# Moving acoustic polaron on a polydiacetylene chain: margin comments to an inverse problem

**1. Beside "one electron coupled to a deformable chain"**

Take one excess electron on a single chain of a polydiacetylene crystal, treated as a model chain with one orbital and one displacement $u_n$ per cell. The time is $\tau$, the hopping energy is $t>0$, and energies count from the bottom of the rigid chain's band:

$$H=\sum_n\Big[t\,(2c_n^\dagger c_n-c_{n+1}^\dagger c_n-c_n^\dagger c_{n+1})+\frac{p_n^2}{2M}+\frac K2(u_{n+1}-u_n)^2+D\,\frac{u_{n+1}-u_{n-1}}{2a}\,c_n^\dagger c_n\Big].$$

The deformation energy $D$ multiplies the local strain. The sound speed is $s=a\sqrt{K/M}$, so $Ka^2=Ms^2$. The polaron energy is defined here as

$$E_p=\frac{D^2}{2Ms^2}.$$

It is minus the minimum of $\tfrac12Ms^2e^2+De$ over a strain $e$. The cell length $a=$ 0.5 nm and the cell mass $M=$ 400 amu are assumed parameters of the model. The hopping $t$, the energies $E_p$ and $D$, and the speed $s$ are unknown.

**2. Beside "suppose the solitary wave has been observed"**

The following readings were made for this exercise and rounded as data are. They have the form that a numerical integration of the chain's equations of motion would yield. $L$ is the full width at half maximum of the electron density at speed $v$.

| $v$ (m/s) | $L$ (nm) |
|---|---|
| 500 | 21.9 |
| 1000 | 20.6 |
| 2000 | 17.1 |
| 2500 | 14.0 |
| 3000 | 10.9 |

Each width has the standard deviation $\sigma_L=$ 0.2 nm. Two energies are also given:

- The binding energy at rest, which is the energy of an electron at the band bottom of the undistorted chain minus that of the resting solitary wave, is $B=$ 0.80 ± 0.02 meV.
- The energy needed to bring the solitary wave from rest to 2000 m/s is $W=$ 1.06 ± 0.03 meV.

All errors are taken as independent, with zero mean. Find $s$, $t$, $E_p$, $D$ and the low-speed mass from the widths and $B$. Keep $W$ back as a check.

**3. Beside "with the D2 ansatz the lattice becomes classical"**

The D2 state is a product of an electron amplitude and one lattice displacement operator:

$$|\Psi\rangle=\sum_n\varphi_n c_n^\dagger\,\exp\Big[\frac i\hbar\sum_m(p_m\hat u_m-u_m\hat p_m)\Big]|0\rangle,\qquad \sum_n|\varphi_n|^2=1.$$

The numbers $u_m,p_m$ do not depend on the electron's site $n$. The mean energy is therefore the classical lattice energy, plus a constant zero-point energy, plus the electron's energy in the mean strain. The time-dependent variational principle then gives Hamilton's equations for $u_m,p_m$ and a Schrödinger equation for $\varphi_n$. A term common to all sites goes into the phase of $\varphi_n$.

Let the profile vary slowly from cell to cell and treat $n$ as continuous. With the strain $e=a^{-1}\partial_nu$,

$$i\hbar\,\partial_\tau\varphi=-t\,\partial_n^2\varphi+De\,\varphi,\qquad M\,\partial_\tau^2u=K\,\partial_n^2u+\frac Da\,\partial_n|\varphi|^2 .$$

These equations are the premise of all that follows. The narrowest reading spans 21.8 cells.

**4. Beside "$E_p$ is replaced by $E_p/(1-v^2/s^2)$"**

Let $u$ and $|\varphi|^2$ depend on $z=n-v\tau/a$ alone, and write $b=v^2/s^2$. The lattice equation becomes

$$\frac{d}{dz}\Big[Ms^2(1-b)\,e+D|\varphi|^2\Big]=0 .$$

The bracket is constant. The constant is zero because strain and density both vanish far from the electron. Hence

$$e=-\frac{D|\varphi|^2}{Ms^2(1-b)},\qquad De=-\frac{2E_p}{1-b}\,|\varphi|^2 .$$

The replacement is thus a statement about the potential which the electron feels. Comment 7 shows that it is not a rule for the total energy.

**5. Beside "the solution is a hyperbolic secant"**

Insert $\varphi=f(z)\,e^{i(qn-\omega\tau)}$ with real $f$. The imaginary part gives $q=\hbar v/(2ta)$. The real part gives

$$-t f''-\frac{2E_p}{1-b}f^3=(\hbar\omega-tq^2)f .$$

Try $f=\sqrt{\kappa/2}\;\mathrm{sech}\,\kappa z$, which is normalised. Since $f''=\kappa^2f-4\kappa f^3$, the cubic terms cancel if $4t\kappa=2E_p/(1-b)$:

$$\kappa=\frac{E_p}{2t(1-v^2/s^2)},\qquad \hbar\omega=tq^2-t\kappa^2 .$$

Here $\kappa$ is an inverse width per cell. The density falls to half its maximum where $\cosh\kappa z=\sqrt2$, so

$$L=\frac{\eta a}{\kappa},\qquad \eta=2\,\mathrm{arcosh}\sqrt2=\text{ }$$ 

1.763. The factor $\eta$ must be kept when a half-maximum width is turned into $\kappa$.

**6. Beside "the speed cannot reach that of sound"**

At $v=s$ the lattice relation reads $D|\varphi|^2=0$, which leaves no electron. For $v>s$ the cubic term changes sign, and with $g=2E_p/(b-1)>0$ the equation is $-tf''+gf^3=\lambda f$. Multiplying by $f$ and integrating gives $\lambda=t\int f'^2dz+g\int f^4dz>0$.

Multiplying instead by $f'$ and integrating gives, for a decaying profile,

$$t f'^2+\lambda f^2-\tfrac12 g f^4=0 .$$

In the tail $f^4$ is small beside $f^2$, so the left side is positive wherever $f\neq0$. No localised profile of this form exists, and $v<s$ follows.

**7. Beside "the polaron mass follows from the energy"**

Putting $E_p/(1-b)$ into the rest energy $-E_p^2/(12t)$ gives a lattice mass of the wrong sign. The energy has to be added up from its parts. With $\int f'^2dz=\kappa^2/3$, $\int f^4dz=\kappa/3$ and $\partial_\tau u=-ve$, these are:

- electron: $\tfrac12mv^2+t\kappa^2/3$, with $m=\hbar^2/(2ta^2)$;
- coupling: $-\dfrac{2E_p}{1-b}\,\dfrac{\kappa}{3}$;
- lattice, kinetic and elastic: $\dfrac{E_p(1+b)}{(1-b)^2}\,\dfrac{\kappa}{3}$.

Inserting $\kappa$ gives

$$E(v)=\frac{mv^2}2+\frac{E_p^2}{12t}\,\frac{5b-1}{(1-b)^3}.$$

At rest this is $-B$ with $B=E_p^2/(12t)$. To first order in $b$ the fraction is $-1+2b$, so

$$m^*=m+\frac{E_p^2}{3ts^2}=m+\frac{4B}{s^2}.$$

The momentum explains the wrong sign. The lattice part is $-M\int e\,\partial_\tau u\,dn=Mv\int e^2dn$, and thus

$$P=mv+\frac{E_p^2\,v}{3ts^2(1-b)^3},\qquad \frac{dE}{dv}=v\frac{dP}{dv}.$$

Subtracting $vP$ from $E$ gives

$$E-vP=-\frac{mv^2}{2}-\frac{E_p^2}{12t(1-b)^2}.$$

Its last term is what the naive substitution produces. The substitution therefore yields the polaronic part of $E-vP$, whose $v^2$ coefficient is minus that of the energy.

**8. Beside "the sound speed is read from the widths"**

The result for $\kappa$ makes the width linear in $v^2$. With the reference speed $v_0=$ 1000 m/s and $x=v^2/v_0^2$,

$$L=A-Cx,\qquad A=\frac{2\eta at}{E_p},\qquad s=v_0\sqrt{A/C}.$$

Here $A$ is the width at rest. Fitting $L$ keeps the errors equal, whereas fitting $1/L$ would require unequal weights. With means $\bar x,\bar L$ over the five readings and $S=\sum_i(x_i-\bar x)^2$, least squares gives

$$C=-\frac1S\sum_i(x_i-\bar x)L_i,\qquad A=\bar L+C\bar x .$$

The readings give $A=$ 22.03 nm and $C=$ 1.251 nm, hence $s=$ 4197 m/s. This lies above the fastest speed in the table, as comment 6 requires. The squared residuals divided by $\sigma_L^2$ add up to 3.30. Their expected value is 3, the number of readings minus the number of fitted parameters.

**9. Beside "the remaining parameters follow"**

The widths fix $s$ and the ratio $E_p/t$. Multiplying $t$ and $E_p$ by a common factor leaves every width unchanged, so an energy is needed. With $\kappa_0=\eta a/A=E_p/(2t)$ and $B=E_p^2/(12t)=t\kappa_0^2/3$,

$$t=\frac{3B}{\kappa_0^2}=\frac{3BA^2}{\eta^2a^2},\qquad E_p=\frac{6B}{\kappa_0}=\frac{6BA}{\eta a},\qquad D=\sqrt{2Ms^2E_p}.$$

The root gives the magnitude of $D$. Its sign drops out of $E_p$, so these readings cannot tell whether the electron compresses or stretches the chain.

The band mass becomes $m=\eta^2\hbar^2/(6BA^2)$, and the lattice mass is $4B/s^2$. Neither contains the assumed $a$ or $M$. By contrast $t\propto a^{-2}$, $E_p\propto a^{-1}$ and $D\propto\sqrt{M/a}$ at fixed readings.

**10. Beside "errors are combined in quadrature"**

Since $\sum_i(x_i-\bar x)=0$, the errors of $\bar L$ and $C$ have zero covariance. From $A=\bar L+C\bar x$ it follows that

$$\sigma_C^2=\frac{\sigma_L^2}{S},\qquad \sigma_A^2=\frac{\sigma_L^2}{5}+\bar x^2\sigma_C^2,\qquad \mathrm{cov}(A,C)=\bar x\,\sigma_C^2 .$$

Write $r_X=\sigma_X/X$ for relative errors and $r_{AC}=\mathrm{cov}(A,C)/(AC)$. Each of $s$, $t$, $E_p$ and $|D|$ is a constant times a product of powers of $A$, $C$ and $B$, so its logarithm is a sum. To first order in the errors,

$$r_s^2=\tfrac14\,(r_A^2+r_C^2-2r_{AC}),$$

$$r_t^2=r_B^2+4r_A^2,\qquad r_{E_p}^2=r_B^2+r_A^2,$$

$$r_D^2=r_A^2+\tfrac14r_C^2-r_{AC}+\tfrac14r_B^2 .$$

The band mass has the relative error of $t$. The lattice mass has $r_B^2+4r_s^2$ as its squared relative error.

The covariance reduces the error of $s$: a steeper fitted line also starts higher, and part of the change cancels in $A/C$. Leaving it out would give 48 m/s instead of 36 m/s. For $t$, the binding energy contributes more to the error than the widths do.

**11. Beside "the parameters are therefore"**

| Quantity | Value | Standard deviation |
|---|---|---|
| $s$ (m/s) | 4197 | 36 |
| $t$ (eV) | 1.50 | 0.042 |
| $E_p$ (meV) | 120 | 3.1 |
| $\lvert D\rvert$ (eV) | 4.19 | 0.060 |
| $m$ (electron masses) | 0.102 | 0.0029 |
| $4B/s^2$ (electron masses) | 32.0 | 0.97 |

The standard deviations carry the errors of the readings and hold $a$ and $M$ fixed. The low-speed mass is $m^*=$ 32.1 electron masses. Its band part $m$ is smaller than the standard deviation of its lattice part. A direct reading of $m^*$ with that error could therefore not determine $m$; here $m$ comes from the width and the binding energy.

The errors of $t$ and $E_p$ are not independent. Both values rise with $B$ and $A$, and in the ratio $E_p/t=2\eta a/A$ the error of $B$ cancels. The relative error of the ratio is $r_A$, which is less than that of either energy.

**12. Beside "the solitary wave behaves as a heavy particle"**

The reading $W$ tests the energy formula beyond low speed. With $b=v^2/s^2$ at 2000 m/s,

$$W=B\,F(b)+\frac{mv^2}2,\qquad F(b)=1+\frac{5b-1}{(1-b)^3},\qquad F'(b)=\frac{2(1+5b)}{(1-b)^4}.$$

An error in $s$ changes $b$ by $\delta b=-2b\,\delta s/s$. The errors of $B$ and $s$ are independent, so the predicted first term has

$$\sigma^2=B^2\big[F^2r_B^2+(2bF'r_s)^2\big].$$

The second term is less than a twentieth of this $\sigma$, and its error is left out. The prediction is 1.04 ± 0.046 meV. It differs from the reading 1.06 ± 0.03 meV by less than the combined standard deviation.

The low-speed form $\tfrac12m^*v^2$ would give 0.365 meV, less than half the reading. The naive substitution of comment 7 would give −0.539 meV, a release of energy on acceleration. The withheld reading thus rejects both shortcuts and agrees with the summed energy.

How do the two shortcuts depart from the summed energy as the solitary wave is brought from rest to a speed $v$? The plot shows the energy needed according to all three, with $B=$ 0.80 meV, $s=$ 4197 m/s and $m=$ 0.102 electron masses held fixed, together with the reading $W$. The low-speed form falls increasingly short of the summed energy as $v$ rises, while the naive substitution has the wrong sign at every speed above zero.

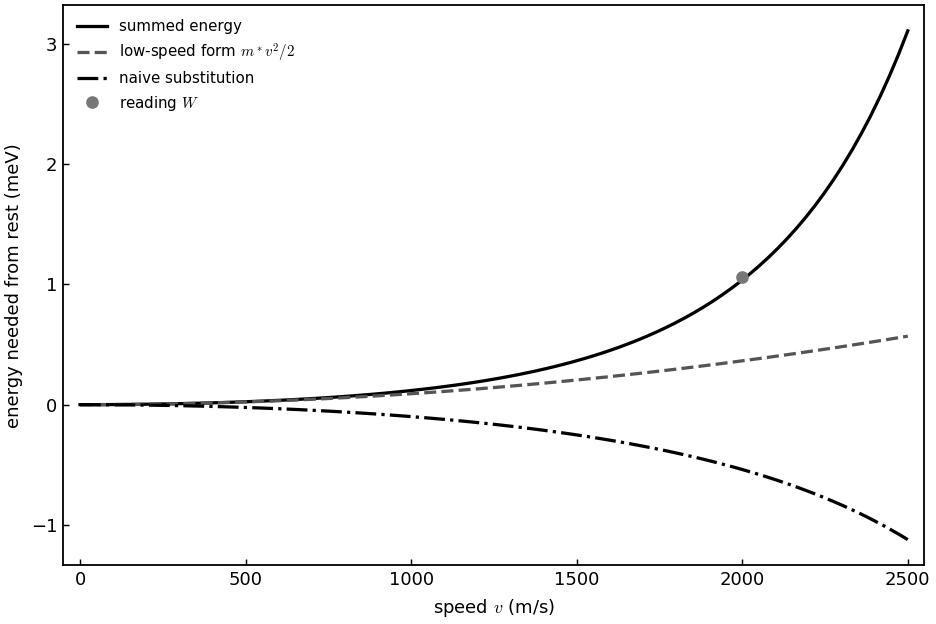

